# Appendix: Radial quantum number and nodes of the Dirac–Coulomb bound states

## 1. Conventions and statement

An electron of mass $m$ moves in the potential energy $V=-Z\alpha\hbar c/r$ of a fixed point nucleus, where $\alpha$ is the fine-structure constant. We write $\zeta=Z\alpha$ and take $0<\zeta<1$. Lengths are measured in units of $\hbar/mc$, and $\varepsilon$ is the energy, rest energy included, in units of $mc^2$. In the standard representation a stationary state is

$$\psi=\frac1r\begin{pmatrix}G(r)\,\Omega_{\kappa\mu}\\ iF(r)\,\Omega_{-\kappa\mu}\end{pmatrix}.$$

The spinor harmonics obey $(\boldsymbol\sigma\cdot\mathbf L/\hbar+1)\Omega_{\kappa\mu}=-\kappa\Omega_{\kappa\mu}$ and $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}$. Here $\kappa$ is a nonzero integer, $j=|\kappa|-\tfrac12$, and the projection $\mu$ takes $2|\kappa|$ values. The upper component has orbital quantum number $l=\kappa$ for $\kappa>0$ and $l=-\kappa-1$ for $\kappa<0$, and the parity is $(-1)^l$. The Dirac equation reduces to

$$G'=-\frac{\kappa}{r}G+\Big(1+\varepsilon+\frac{\zeta}{r}\Big)F,\qquad F'=\frac{\kappa}{r}F+\Big(1-\varepsilon-\frac{\zeta}{r}\Big)G. \tag{1}$$

A bound state is a nontrivial real solution with $|\varepsilon|<1$ for which the norm and the mean potential energy are finite. A node is a zero in $0<r<\infty$. We abbreviate

$$\gamma=\sqrt{\kappa^2-\zeta^2},\qquad \lambda=\sqrt{1-\varepsilon^2},\qquad N=\frac{\zeta}{\lambda},\qquad \eta=\frac{\zeta\varepsilon}{\lambda}.$$

At the origin the $1/r$ terms of (1) admit the powers $r^{\pm\gamma}$. The power $r^{-\gamma}$ makes the potential energy diverge, so a bound state is $r^\gamma$ times a power series, unique up to a factor at given $\varepsilon$ and $\kappa$. At infinity the solutions behave as $e^{\pm\lambda r}$ times a power of $r$, and the finite norm selects the decaying one. Inserting the leading terms in (1) fixes the ratio of the components at both ends:

$$\lim_{r\to0}\frac FG=t\equiv\frac{\kappa+\gamma}{\zeta}=\frac{\zeta}{\kappa-\gamma},\qquad \lim_{r\to\infty}\frac FG=-s\equiv-\sqrt{\frac{1-\varepsilon}{1+\varepsilon}}. \tag{2}$$

Since $\gamma<|\kappa|$, the ratio at the origin has the sign of $\kappa$. The ratio at infinity is negative for either sign.

Sections 2 and 3 each prove the following three statements from (1) and (2).

**Spectrum.** The bound states have

$$\eta=\gamma+n_r,\qquad\text{that is,}\qquad \varepsilon=\Big[1+\frac{\zeta^2}{(\gamma+n_r)^2}\Big]^{-1/2}, \tag{3}$$

with $n_r=0,1,2,\dots$ for $\kappa<0$ and $n_r=1,2,\dots$ for $\kappa>0$.

**Nodes.** $G$ has $n_r$ nodes for $\kappa<0$ and $n_r-1$ nodes for $\kappa>0$. $F$ has $n_r$ nodes for both signs.

**Density.** The radial density $G^2+F^2$ is positive throughout $0<r<\infty$.

## 2. First derivation: power series and zeros of polynomials

### The recurrence

Put $\rho=2\lambda r$ and

$$G=\sqrt{1+\varepsilon}\;\rho^\gamma e^{-\rho/2}(P+Q),\qquad F=\sqrt{1-\varepsilon}\;\rho^\gamma e^{-\rho/2}(Q-P). \tag{4}$$

With $\zeta s=N-\eta$ and $\zeta/s=N+\eta$, the sum and the difference of the equations (1), each divided by its square-root prefactor, become

$$\rho\frac{dP}{d\rho}=\nu P+(N-\kappa)Q,\qquad \rho\frac{dQ}{d\rho}=(\rho-\nu-2\gamma)Q-(N+\kappa)P, \tag{5}$$

where $\nu=\eta-\gamma$ is so far a real number. Because $N^2-\eta^2=\zeta^2=\kappa^2-\gamma^2$, the coefficients are related by

$$N^2-\kappa^2=\nu(\nu+2\gamma). \tag{6}$$

The series $P=\sum_k p_k\rho^k$ and $Q=\sum_k q_k\rho^k$ solve (5) if

$$(k-\nu)p_k-(N-\kappa)q_k=0,\qquad (N+\kappa)p_k+(k+\nu+2\gamma)q_k=q_{k-1}, \tag{7}$$

with $q_{-1}=0$. By (6) the determinant of this pair is $k(k+2\gamma)$. It vanishes for $k=0$, which permits a nonzero pair $(p_0,q_0)$. For $k\ge1$ the solution is

$$q_k=\frac{k-\nu}{k(k+2\gamma)}\,q_{k-1},\qquad p_k=\frac{N-\kappa}{k(k+2\gamma)}\,q_{k-1}=\frac{k-1-\nu}{k(k+2\gamma)}\,p_{k-1}.$$

These are the recurrences of Kummer's function $M$:

$$P=p_0\,M(-\nu,2\gamma+1,\rho),\qquad Q=q_0\,M(1-\nu,2\gamma+1,\rho). \tag{8}$$

Unless $\nu$ is a positive integer, $M(1-\nu,2\gamma+1,\rho)$ grows as a nonzero multiple of $e^{\rho}\rho^{-\nu-2\gamma}$. The product $\rho^\gamma e^{-\rho/2}Q$ is a linear combination of $G$ and $F$ and must be square integrable. Two possibilities remain: $q_0=0$, or $\nu$ is a positive integer.

### The case $n_r=0$

If $q_0=0$, then $Q$ vanishes identically and $p_0\ne0$. The two equations (7) at $k=0$ read

$$\nu\,p_0=0,\qquad (N+\kappa)\,p_0=0.$$

The first gives $\nu=0$, which is (3) with $n_r=0$. The second gives $\kappa=-N$, and $N$ is positive, so $\kappa<0$. Conversely, for $\kappa<0$ and $\nu=0$, equation (6) gives $N=-\kappa$, and $P=1$, $Q=0$ solves (5). Both components are then multiples of $\rho^\gamma e^{-\rho/2}$ and have no node.

The same condition follows from the boundary ratios. With $Q=0$, equation (4) makes $F/G$ independent of $r$, so the two limits in (2) must agree. At $n_r=0$ one has $\varepsilon=\gamma/|\kappa|$ and $s=(|\kappa|-\gamma)/\zeta$, and the requirement $t=-s$ becomes

$$\frac{\kappa+\gamma}{\zeta}=\frac{\gamma-|\kappa|}{\zeta}. \tag{9}$$

This holds if and only if $\kappa<0$. For $\kappa>0$ and $\nu=0$, equation (7) instead demands $\gamma q_0=-\kappa p_0$. The solution that is regular at the origin then contains $M(1,2\gamma+1,\rho)$ and is not normalisable.

### The case $n_r\ge1$

Let $\nu=n_r$ be a positive integer. Equation (6) gives $N>|\kappa|$, so $N+\kappa$ and $N-\kappa$ are both positive. Both series (8) terminate, with $q_0/p_0=-n_r/(N-\kappa)$. In terms of Laguerre polynomials, whose values at the origin satisfy $L^{(2\gamma)}_{n_r}(0)/L^{(2\gamma)}_{n_r-1}(0)=(n_r+2\gamma)/n_r$, the solution is

$$P=L^{(2\gamma)}_{n_r}(\rho),\qquad Q=-C\,L^{(2\gamma)}_{n_r-1}(\rho),\qquad C=\frac{n_r+2\gamma}{N-\kappa}=\frac{N+\kappa}{n_r}. \tag{10}$$

It is a bound state for either sign of $\kappa$, which completes the proof of the spectrum.

### Counting the zeros

The polynomial $P$ belongs to a family orthogonal on $(0,\infty)$ with the positive weight $\rho^{2\gamma}e^{-\rho}$. It therefore has $n_r$ simple positive zeros $x_1<\dots<x_{n_r}$. At each of them the first of equations (5) gives $(N-\kappa)Q=x_i\,dP/d\rho\ne0$. Thus $P$ and $Q$ have no common zero. By (4) neither have $G$ and $F$, and the density is positive.

Dividing the same equation by $P$ and using $P^{-1}dP/d\rho=\sum_i(\rho-x_i)^{-1}$ gives

$$h(\rho)\equiv-\frac QP=\frac1{N-\kappa}\sum_{i=1}^{n_r}\frac{x_i}{x_i-\rho}. \tag{11}$$

Every term has a positive derivative, so $h$ increases strictly between its poles. Since $G\propto P(1-h)$ and $F\propto P(1+h)$, and neither vanishes at an $x_i$, the nodes of $G$ are the solutions of $h=1$ and those of $F$ are the solutions of $h=-1$. The starting value $h(0)=n_r/(N-\kappa)$ is positive, and $h$ tends to zero from below at infinity. The count in each interval follows.

| Interval | Range of $h$ | Nodes of $G$ | Nodes of $F$ |
|---|---|---|---|
| $0<\rho<x_1$ | $h(0)$ to $+\infty$ | 1 if $h(0)<1$, otherwise 0 | 0 |
| each of the $n_r-1$ intervals $(x_i,x_{i+1})$ | $-\infty$ to $+\infty$ | 1 | 1 |
| $\rho>x_{n_r}$ | $-\infty$ to $0$ | 0 | 1 |

Hence $F$ has $n_r$ nodes. For $G$ it remains to compare $h(0)$ with 1. From $N^2=n_r^2+2\gamma n_r+\kappa^2$ and $0<\gamma<|\kappa|$ we have

$$n_r<N<n_r+|\kappa|.$$

For $\kappa<0$ the left inequality gives $N-\kappa>n_r$, so $h(0)<1$ and $G$ has $n_r$ nodes. For $\kappa>0$ the right inequality gives $N-\kappa<n_r$, so $h(0)>1$ and $G$ has $n_r-1$ nodes.

## 3. Second derivation: factorisation and phase winding

### Diagonalising the singular term

The constant transformation

$$X=G-tF,\qquad Y=F-tG$$

diagonalises the $1/r$ terms of (1). It is invertible because $1-t^2=-2\gamma/(\kappa-\gamma)\ne0$. By (2) the leading power cancels in $Y$, so $Y=O(r^{\gamma+1})$ at the origin. Define $b=\zeta\varepsilon$ and, for $a>0$,

$$A_a=-\frac{d}{dr}+\frac ar-\frac ba,\qquad A_a^\dagger=\frac{d}{dr}+\frac ar-\frac ba.$$

With $2t/(1-t^2)=-\zeta/\gamma$ and $(1+t^2)/(1-t^2)=-\kappa/\gamma$, the system (1) becomes

$$A_\gamma X=\Big(\frac{\kappa\varepsilon}{\gamma}-1\Big)Y,\qquad A_\gamma^\dagger Y=\Big(\frac{\kappa\varepsilon}{\gamma}+1\Big)X. \tag{12}$$

Multiplying out the operators gives

$$A_aA_a^\dagger=H_a+\frac{b^2}{a^2},\qquad A_a^\dagger A_a=H_{a-1}+\frac{b^2}{a^2},\qquad H_a=-\frac{d^2}{dr^2}+\frac{a(a+1)}{r^2}-\frac{2b}{r}. \tag{13}$$

Eliminating $X$ from (12) and using $\kappa^2-\zeta^2=\gamma^2$ leaves

$$H_\gamma Y=-\lambda^2Y. \tag{14}$$

### Solutions with constant ratio

Suppose that $Y$ vanishes identically, so that $F/G$ keeps its initial value $t$ at all $r$. Then $X\ne0$, and the second of equations (12) requires $\varepsilon=-\gamma/\kappa$. The first reduces to $A_\gamma X=0$, with the solution

$$X\propto r^\gamma e^{\zeta r/\kappa}.$$

For $\kappa>0$ this grows exponentially and is not a bound state. For $\kappa<0$ it decays, with $\varepsilon=\gamma/|\kappa|$, $\lambda=\zeta/|\kappa|$ and $\eta=\gamma$. This is the level $n_r=0$ of (3). Its components are nonzero multiples of $X$ and have no node.

### The ladder

Suppose now that $Y$ does not vanish identically. Set $Y_0=Y$ and $Y_{k+1}=A_{\gamma+k+1}Y_k$. Equation (13) implies $H_aA_a=A_aH_{a-1}$, so $H_{\gamma+k}Y_k=-\lambda^2Y_k$. Each $Y_k$ decays exponentially. Each step also cancels the leading power at the origin, so a nonzero $Y_k$ starts with $r^{\gamma+k+1}$, the regular power of $H_{\gamma+k}$. Integration by parts therefore produces no boundary term, and

$$\int_0^\infty Y_{k+1}^2\,dr=\Big[\frac{b^2}{(\gamma+k+1)^2}-\lambda^2\Big]\int_0^\infty Y_k^2\,dr. \tag{15}$$

The bracket is negative for large $k$, whereas the left side cannot be negative. There is thus a first integer $n_r\ge1$ for which $Y_{n_r}=0$. The preceding member is annihilated by $A_{\gamma+n_r}$, so

$$Y_{n_r-1}\propto r^{\gamma+n_r}e^{-br/(\gamma+n_r)}.$$

Its decay requires $b>0$, and the vanishing bracket in (15) gives $b=\lambda(\gamma+n_r)$. This is (3) with $n_r\ge1$. As the energy (3) increases with $n_r$, all these levels satisfy

$$\varepsilon>\gamma/|\kappa|. \tag{16}$$

Conversely, for any $n_r\ge1$ take $\varepsilon$ from (3) and form

$$Y=A^\dagger_{\gamma+1}\cdots A^\dagger_{\gamma+n_r-1}\,r^{\gamma+n_r}e^{-\lambda r},$$

where the product of operators is empty for $n_r=1$. Each $A_a^\dagger$ turns the leading power $r^{a+1}$ into $(2a+1)r^a$, so $Y$ is a nonzero regular solution of (14). By (16) the factor $\kappa\varepsilon/\gamma+1$ is nonzero for both signs of $\kappa$. The second of equations (12) then defines $X$, and the first follows from (14). Every $n_r\ge1$ thus occurs for both signs, while $n_r=0$ occurs for $\kappa<0$ alone.

At fixed $b>0$ the same ladder shows that the negative eigenvalues of $H_\gamma$ are $-b^2/(\gamma+k)^2$ with $k=1,2,\dots$. The function $Y$ belongs to the $n_r$-th of them, counted from below. By Sturm's oscillation theorem it has $n_r-1$ nodes.

### The phase

The coefficients of the linear system (1) are continuous for $r>0$. If $G$ and $F$ vanished at the same point, the uniqueness theorem would make them vanish everywhere. Hence $R^2=G^2+F^2>0$, which is the statement on the density, and a continuous phase $\theta(r)$ is defined by

$$G=R\cos\theta,\qquad F=-R\sin\theta.$$

From $R^2\theta'=FG'-GF'$ and (1),

$$\theta'=\varepsilon-\cos2\theta+\frac{\zeta+\kappa\sin2\theta}{r}. \tag{17}$$

We choose the initial value $\theta_0=-\arctan t$, for which $\sin2\theta_0=-\zeta/\kappa$ and $\cos2\theta_0=-\gamma/\kappa$. It lies in $(0,\pi/4)$ for $\kappa<0$ and in $(-\pi/2,-\pi/4)$ for $\kappa>0$. By (2) the final value equals $\theta_\infty=\arctan s$ modulo $\pi$, where $\cos2\theta_\infty=\varepsilon$ and $0<\theta_\infty<\pi/4$.

Take $n_r\ge1$. Since $Y=-R\sin(\theta-\theta_0)/\cos\theta_0$, the nodes of $Y$ are the points where $\theta=\theta_0$ modulo $\pi$. At such a point (17) gives $\theta'=\varepsilon+\gamma/\kappa$, which is positive by (16). Near the origin, linearising (17) gives

$$\theta-\theta_0=\frac{\varepsilon+\gamma/\kappa}{2\gamma+1}\,r+O(r^2),$$

so the phase starts upward. It passes $\theta_0+\pi,\dots,\theta_0+(n_r-1)\pi$ once each, at the $n_r-1$ nodes of $Y$, and then stays between $\theta_0+(n_r-1)\pi$ and $\theta_0+n_r\pi$.

This interval contains one value congruent to $\theta_\infty$. For $\kappa<0$, inequality (16) says $\cos2\theta_\infty>\cos2\theta_0$, so $\theta_\infty<\theta_0$. For $\kappa>0$ we have $\theta_0<\theta_\infty<\theta_0+\pi$. Therefore

$$\theta(\infty)=\begin{cases}\theta_\infty+n_r\pi,&\kappa<0,\\ \theta_\infty+(n_r-1)\pi,&\kappa>0.\end{cases} \tag{18}$$

### Counting the crossings

At a node of $G$ the phase is an odd multiple of $\pi/2$, and (17) gives $\theta'=1+\varepsilon+\zeta/r>0$. At a node of $F$ it is a multiple of $\pi$, and $\theta'=\varepsilon-1+\zeta/r$. This is positive for $r<r_t=\zeta/(1-\varepsilon)$. To exclude nodes farther out, note that (1) gives

$$(GF)'=\Big(1+\varepsilon+\frac\zeta r\Big)F^2+\Big(1-\varepsilon-\frac\zeta r\Big)G^2. \tag{19}$$

For $r>r_t$ both coefficients are positive, so $GF$ increases strictly towards its limit zero. Thus $GF<0$ for $r\ge r_t$, and all nodes lie below $r_t$.

Every crossing of a multiple of $\pi/2$ is consequently upward. Each such value between $\theta_0$ and $\theta(\infty)$ is crossed once, and no other is reached. For $\kappa<0$, equation (18) gives nodes of $G$ at $\theta=\pi/2,\dots,(n_r-\tfrac12)\pi$ and nodes of $F$ at $\theta=\pi,\dots,n_r\pi$, which is $n_r$ of each. For $\kappa>0$ the nodes of $F$ lie at $\theta=0,\pi,\dots,(n_r-1)\pi$, and one node of $G$ lies between each neighbouring pair. This makes $n_r$ nodes of $F$ and $n_r-1$ of $G$.

## 4. Shell count and the $n=3$ levels of Ti$^{21+}$

Define the principal quantum number by $n=n_r+|\kappa|$. In shell $n$ the values $|\kappa|=1,\dots,n-1$ have $n_r\ge1$ and occur with both signs. The energy (3) depends on $\kappa$ through $\kappa^2$, so each $j\le n-\tfrac32$ appears as a degenerate pair of levels of opposite parity. The value $|\kappa|=n$ has $n_r=0$ and occurs as $\kappa=-n$ alone, which leaves $j=n-\tfrac12$ unpaired. The number of states is

$$2n+\sum_{|\kappa|=1}^{n-1}4|\kappa|=2n+2n(n-1)=2n^2.$$

We model Ti$^{21+}$ by (1) with $Z$ = 22, so that $\zeta$ = 0.16054. The numbers below belong to this model of one electron and a fixed point charge.

By (4) and (10) the nodes are the positive roots of $L^{(2\gamma)}_{n_r}+d\,L^{(2\gamma)}_{n_r-1}$, with $d=-C$ for $G$ and $d=C$ for $F$. The roots are

$$\rho=2\gamma+1+d\quad(n_r=1),\qquad \rho=2\gamma+2+d\pm\sqrt{(1+d)^2+2\gamma+1}\quad(n_r=2).$$

They correspond to radii $N\rho/2$ in units of $a_0/Z$, where $a_0=\hbar/(mc\alpha)$. The table gives the nodes in these units, together with the binding energy $B=mc^2(1-\varepsilon)$.

| Level | $\kappa$ | $n_r$ | States | $B$ (eV) | Nodes of $G$ | Nodes of $F$ |
|---|---|---|---|---|---|---|
| $3s_{1/2}$ | $-1$ | 2 | 2 | 736.457 | 1.88, 7.03 | 3.49, 11.4 |
| $3p_{1/2}$ | $+1$ | 2 | 2 | 736.457 | 5.94 | 3.76, 14.1 |
| $3p_{3/2}$ | $-2$ | 1 | 4 | 733.261 | 5.98 | 8.97 |
| $3d_{3/2}$ | $+2$ | 1 | 4 | 733.261 | none | 15.0 |
| $3d_{5/2}$ | $-3$ | 0 | 6 | 732.209 | none | none |

The five levels hold 18 states at three energies. The $j=\tfrac32$ pair lies 3.20 eV above the $j=\tfrac12$ pair, and the unpaired $3d_{5/2}$ level lies a further 1.05 eV higher. For the two levels with $\kappa>0$, one root of the polynomial in $G$ is negative and is not a node: $\rho$ = −0.0129 for $3p_{1/2}$ and $\rho$ = −0.0108 for $3d_{3/2}$.

The count of nodes for the two signs of $\kappa$ can be read off the solutions (4) and (10), plotted here for the degenerate pair $3s_{1/2}$ and $3p_{1/2}$ ($n_r=2$, $Z$ = 22). They are not normalised, and each component is divided by its square-root prefactor, which enlarges $F$ relative to $G$ by a factor of 37.2. $F$ crosses zero twice in both levels, whereas $G$ does so twice for $\kappa=-1$ and only once for $\kappa=+1$.

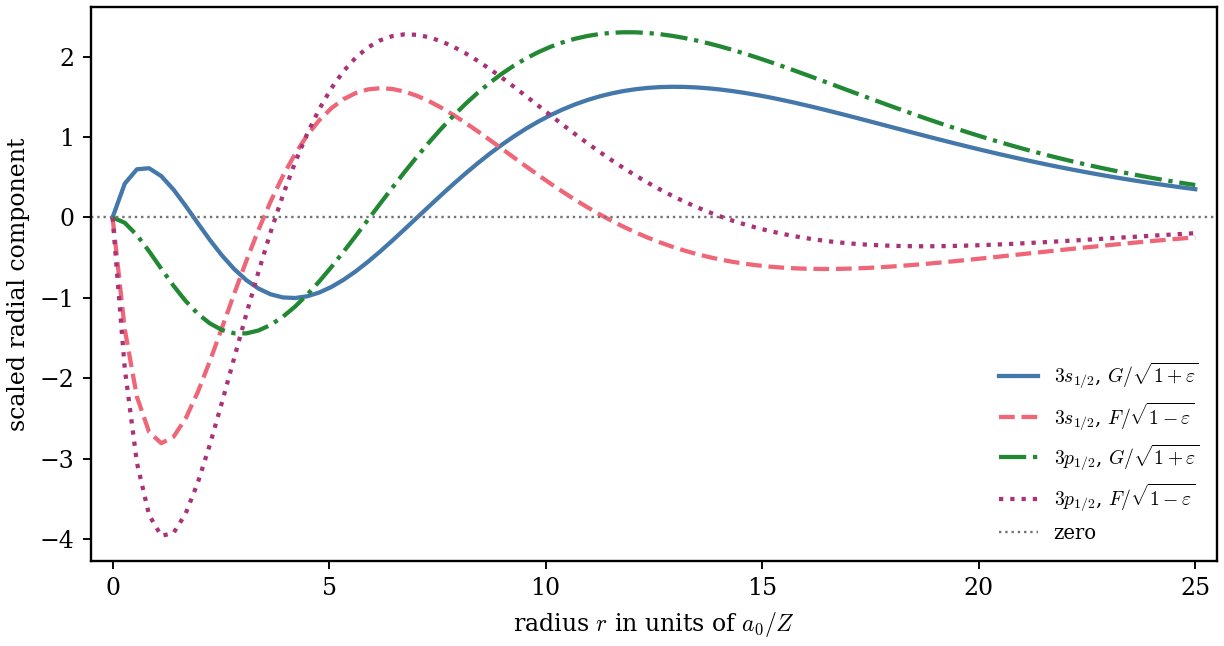

For $3d_{5/2}$ both limits in (2) equal −0.0268. A level with $\kappa=+3$ at the same energy would need a constant ratio $F/G$ equal to 37.3 at the origin and to −0.0268 at infinity. The shell therefore contains no $f_{5/2}$ level.

## 5. What each route assumes

**Shared premises.** Both routes use the one-electron Dirac equation with an attractive point Coulomb potential and $0<Z\alpha<1$, so that $\gamma$ is real and $0<\gamma<|\kappa|$ for every $\kappa$. Both take $|\varepsilon|<1$ and require a finite norm and a finite potential energy, which select the behaviour (2) at the two ends. Neither assumes $\varepsilon>0$. That follows from $\eta=\gamma+n_r$ in the first route and from the decay of the lowest ladder function in the second.

**Series route.** It needs the $1/r$ potential at all radii to obtain the two-term recurrence, and it uses two theorems on special functions. The large-argument form of Kummer's function turns normalisability into termination of the series. Orthogonality with a positive weight places the zeros of the Laguerre polynomial on the positive axis and makes them simple. The integer $n_r$ enters as the degree of $P$. The sign of $\kappa$ acts through the condition $N+\kappa=0$ at $n_r=0$ and through the comparison of $h(0)$ with 1 at $n_r\ge1$.

**Factorisation and phase route.** It needs the $1/r$ potential for the operator identities (13). It then uses positivity of the norm, uniqueness for linear differential equations, and Sturm's theorem for $H_\gamma$ with the boundary behaviour $r^{\gamma+1}$. It uses no property of Kummer or Laguerre functions. The integer $n_r$ enters as the number of ladder steps that annihilate $Y$, and (18) converts it into a winding of the phase. The sign of $\kappa$ acts through the exponent $\zeta r/\kappa$ of the constant-ratio solution and through the quadrant of $\theta_0$.

The upward direction of the crossings rests on (17) and (19), without the ladder. For $\kappa>0$ the phase starts in $(-\pi/2,0)$, cannot descend through $-\pi/2$, and must end where $GF<0$. It therefore passes through zero, so every bound state with $\kappa>0$ has at least one node of $F$.